Three-level atom as a refrigerator, calculated from rate equations. Each of three baths drives only its own transition: cold ($\nu_c$, $T_c$), work ($\nu_w$, $T_w$, the hottest) and hot ($\nu_h=\nu_c+\nu_w$, $T_h$, in between). A cooling passage round the three levels takes one quantum each from the cold and work baths and gives one to the hot bath. A reverse passage undoes this. I plotted the surplus of cooling passages, as a share of all passages.

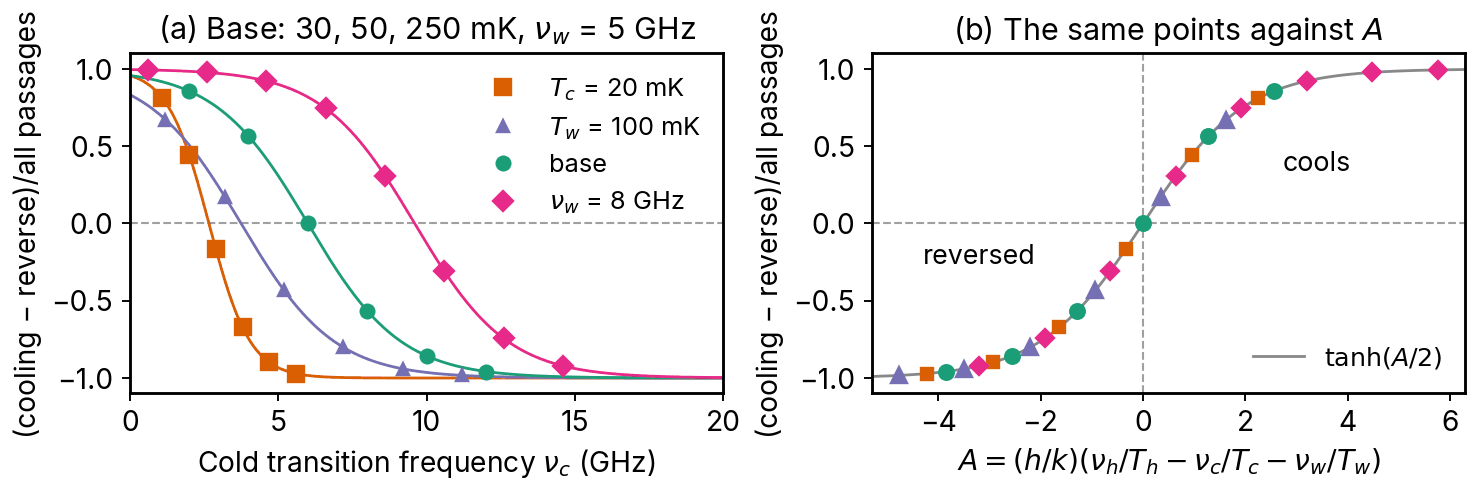

The green curve in (a) has a circle right on the dashed line, at $\nu_c=6$ GHz. The atom is still going round there, but equally often both ways. Why does the net cooling vanish at that frequency?

Idea: there, a passage leaves the total entropy of the baths unchanged. Heat divided by temperature, with the common factor $h$ left out, in GHz/mK:

- given up by the cold and work baths: $6/30+5/250=0.220$
- received by the hot bath: $11/50=0.220$

Balanced. And it should be, because each bath drives its transition up and down with rates in the ratio $e^{-h\nu/kT}$. Multiply round the ring, and cooling passages outnumber reverse ones by $e^A$, where $kA$ is the entropy gained by the baths per cooling passage. No gain, no preferred direction. The coupling strengths cancel, since each one speeds up both directions alike.

Now a test on a curve I haven't used. Raising $\nu_w$ by 3 GHz adds $3\,(1/50-1/250)=0.048$ to the balance. Each extra GHz of $\nu_c$ costs $1/30-1/50=0.0133$. So the zero should move right by $0.048/0.0133=3.6$ GHz. I step that far from the green circle along the dashed line and land on the magenta curve, midway between two diamonds that sit equally far above and below zero.

The step works at other heights too: magenta is green slid sideways, with no change of shape. Of course: $\nu_w$ changes the starting credit, but not the cost per GHz. The same must hold for $T_w$, and the violet curve does have green's steepness where it crosses zero.

Orange is different. Its cold bath is at 20 mK, so each GHz costs $1/20-1/50=0.030$, which is 2.25 times as much. Green needs about 3.4 GHz to fall from $+0.5$ to $-0.5$; orange should need $3.4/2.25\approx1.5$ GHz. Reading between the same two heights on the orange curve: yes.

So a colder cold bath does two things: it brings the zero to a lower frequency and makes the changeover sharper. In (b), where the axis is the entropy gain itself, the orange squares lose their special steepness and fall in line with the rest.